Question of response: an SRAM tested in a beam that stops at 800 MeV

A neutron beam ends at 800 MeV, while the field spectrum continues above that energy. I use the beam to estimate the soft-error rate of a low-threshold SRAM, meaning one whose upset threshold lies below the energy from which the reference flux is counted. How does the ratio of estimated to true rate respond if I change, one at a time,

(a) the beam cut-off, from 800 to 400 MeV;
(b) the upset threshold, from an assumed baseline value Et = 2 MeV to 20 MeV;
(c) the lower limit of the reference flux, from 10 to 1 MeV;
(d) the beam intensity below 10 MeV, by a factor 0.5, with the rest of the beam untouched?

Conventions and the bound

Let σ(E) ≥ 0 be the upset cross-section of the device, the same in beam and field. I work with expected counts proportional to fluence. The field has differential flux f(E), and its reference flux φ is the integral of f over all energies above Er. I scale the beam spectrum b(E) so that its own flux above Er is also φ.

A test gives N errors at a reference fluence Φ, counted above Er. Multiplying N/Φ by φ gives the estimated field rate, which is ∫σb dE. The true rate is ∫σf dE, taken as finite and positive. Their ratio is

R = ∫σb dE / ∫σf dE.

Suppose f > 0 wherever σ > 0, and let m and M be the greatest lower and least upper bounds of b/f on that set. There m f ≤ b ≤ M f. Multiplying by σ, integrating and dividing by ∫σf dE gives

m ≤ R ≤ M.

So R is an average of b/f with weight σf.

What truncation does to the bound

For the baseline I let the beam have the field's shape up to the cut-off Ec and vanish above it. Let τ be the fraction of the field's reference flux that lies above Ec. Equal reference flux then requires

b/f = K = 1/(1 − τ) below Ec, and b/f = 0 above Ec.

If σ is nonzero on both sides of Ec, the bound reads 0 ≤ R ≤ K. Its lower end says nothing beyond R ≥ 0. I recover information by naming t, the fraction of the true error rate caused above Ec. The beam reproduces the remaining fraction 1 − t, multiplied by K:

R = (1 − t)/(1 − τ), so R − 1 = K(τ − t).

Truncation therefore overestimates the rate when t < τ and underestimates it when t > τ. The missing tail removes errors, but the scaling to equal reference flux adds errors below the cut-off.

There is also a sharper bound. I apply the averaging argument to the part of σ below Ec: R/(1 − t) lies between the bounds of b/f taken over that part alone. This holds for any beam that vanishes above Ec, provided t < 1.

Reasoning before numbers

I take σ as a step: zero below a threshold Et and constant above it, with Et < Ec. Let G(E) be the field flux above energy E, with f positive throughout the range used. Then t = G(Ec)/G(Et) and τ = G(Ec)/G(Er). With Et < Er, G(Et) exceeds G(Er), so t < τ and R > 1. The truncated beam overestimates the rate of the low-threshold SRAM, whatever the detailed shape of f.

(a) Lower cut-off. Write T = G(Ec), a = G(Et) and g = G(Er). Then

R = (1 − T/a)/(1 − T/g), dR/dT = (1/g − 1/a)/(1 − T/g)².

Since a > g, the derivative is positive. Lowering Ec raises T, so R moves further above 1. Cutting away more of the beam increases the overestimate.

(b) Higher threshold. K does not change, because the SRAM plays no part in the normalization. But Et now exceeds Er, so t > τ and R drops below 1. Since K ≥ 1, R cannot fall below the new value of 1 − t.

(c) Lower reference limit. Now t does not change, while τ shrinks because the reference flux includes more low-energy neutrons. The new Er lies below Et, so again t > τ and R < 1. The floor is 1 − t with the old t.

(d) Thinned low-energy beam. The reference flux is counted above Er and does not register the change, so K stays. Below Ec, b/f now takes the values Kd and K, where d = 0.5. The sharper bound gives Kd(1 − t) ≤ R ≤ K(1 − t): the ratio falls, at most by the factor d.

Calculation

For sizes I need a spectrum. My model field is f(E) = A/E^(1+p) over the energies used, with an assumed p = 0.5; the baseline threshold Et = 2 MeV is also assumed. The results below belong to this model. Integration gives G(E) = A/(pE^p), hence

τ = (Er/Ec)^p, t = (Et/Ec)^p.

Baseline: τ = 0.112 and t = 0.0500. The upper bound is K = 1.126, and the ratio is R = 1.070, an overestimate of 7.0 %.

(a) With Ec = 400 MeV, both t and τ grow by the factor 1.41. Their difference grows by the same factor, and K grows too, so R − 1 must grow by more than that factor. The result is R = 1.104, an overestimate of 10.4 %. The upper bound has moved to 1.188.

(b) With Et = 20 MeV, t rises to 0.158, which exceeds τ. The result is R = 0.948, an underestimate of 5.2 %. It lies above the predicted floor 1 − t = 0.842.

(c) With Er = 1 MeV, τ falls to 0.0354. The result is R = 0.985, an underestimate of 1.5 %, above the floor 0.950. Neither the device nor the shape of the beam has changed; the sign of the bias has.

The ratio R is plotted against the upset threshold Et for the baseline and for the changed Ec of (a) and Er of (c), with p = 0.5 held fixed and the beam proportional to the field below the cut-off. Each curve crosses R = 1 where Et equals its Er. Lowering the cut-off leaves that crossing in place and moves R further from 1 on both sides of it, whereas lowering Er shifts the crossing to a lower threshold.

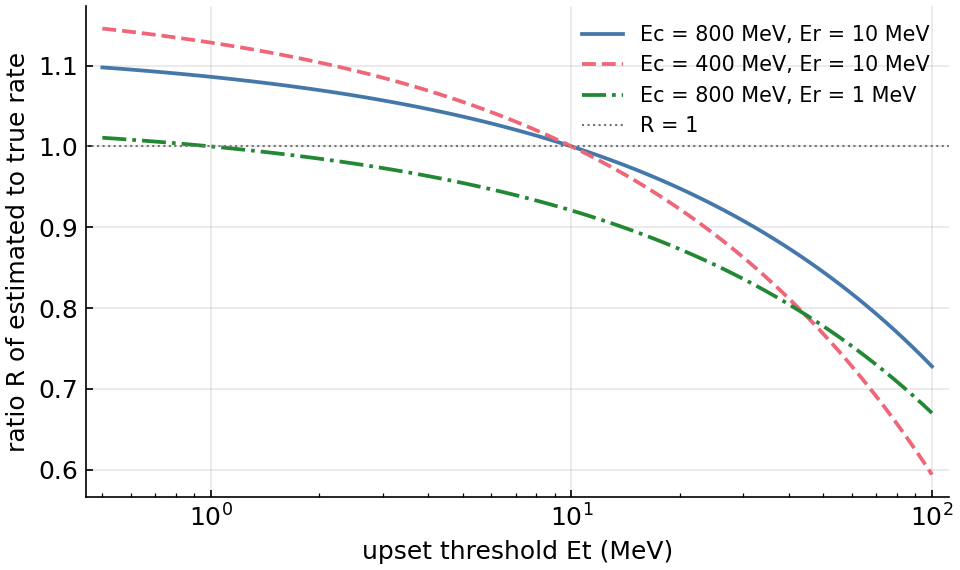

(d) The fraction of the true rate caused between Et and Er is 1 − w, with w = (Et/Er)^p. In the model this is 0.553. Thinning the beam there removes K(1 − d)(1 − w) from the ratio:

R = K[1 − t − (1 − d)(1 − w)] = 0.758.

This is an underestimate of 24.2 %. The sharper bound had allowed the range from 0.535 to 1.070. Of the four changes, this one gives the largest departure from R = 1 in the model, although the reference flux is the same as before.

What I take from the four changes

For a step cross-section and a beam proportional to the field below Ec, the sign of the truncation bias follows from the order of Et and Er. If I choose Er = Et, then t = τ and R = 1, whatever the cut-off above that threshold. Change (d) breaks the proportionality below Er, where the normalization places no constraint on the beam. For a low-threshold SRAM I therefore have to compare b/f from the upset threshold upward, including the energies that the reference flux leaves out.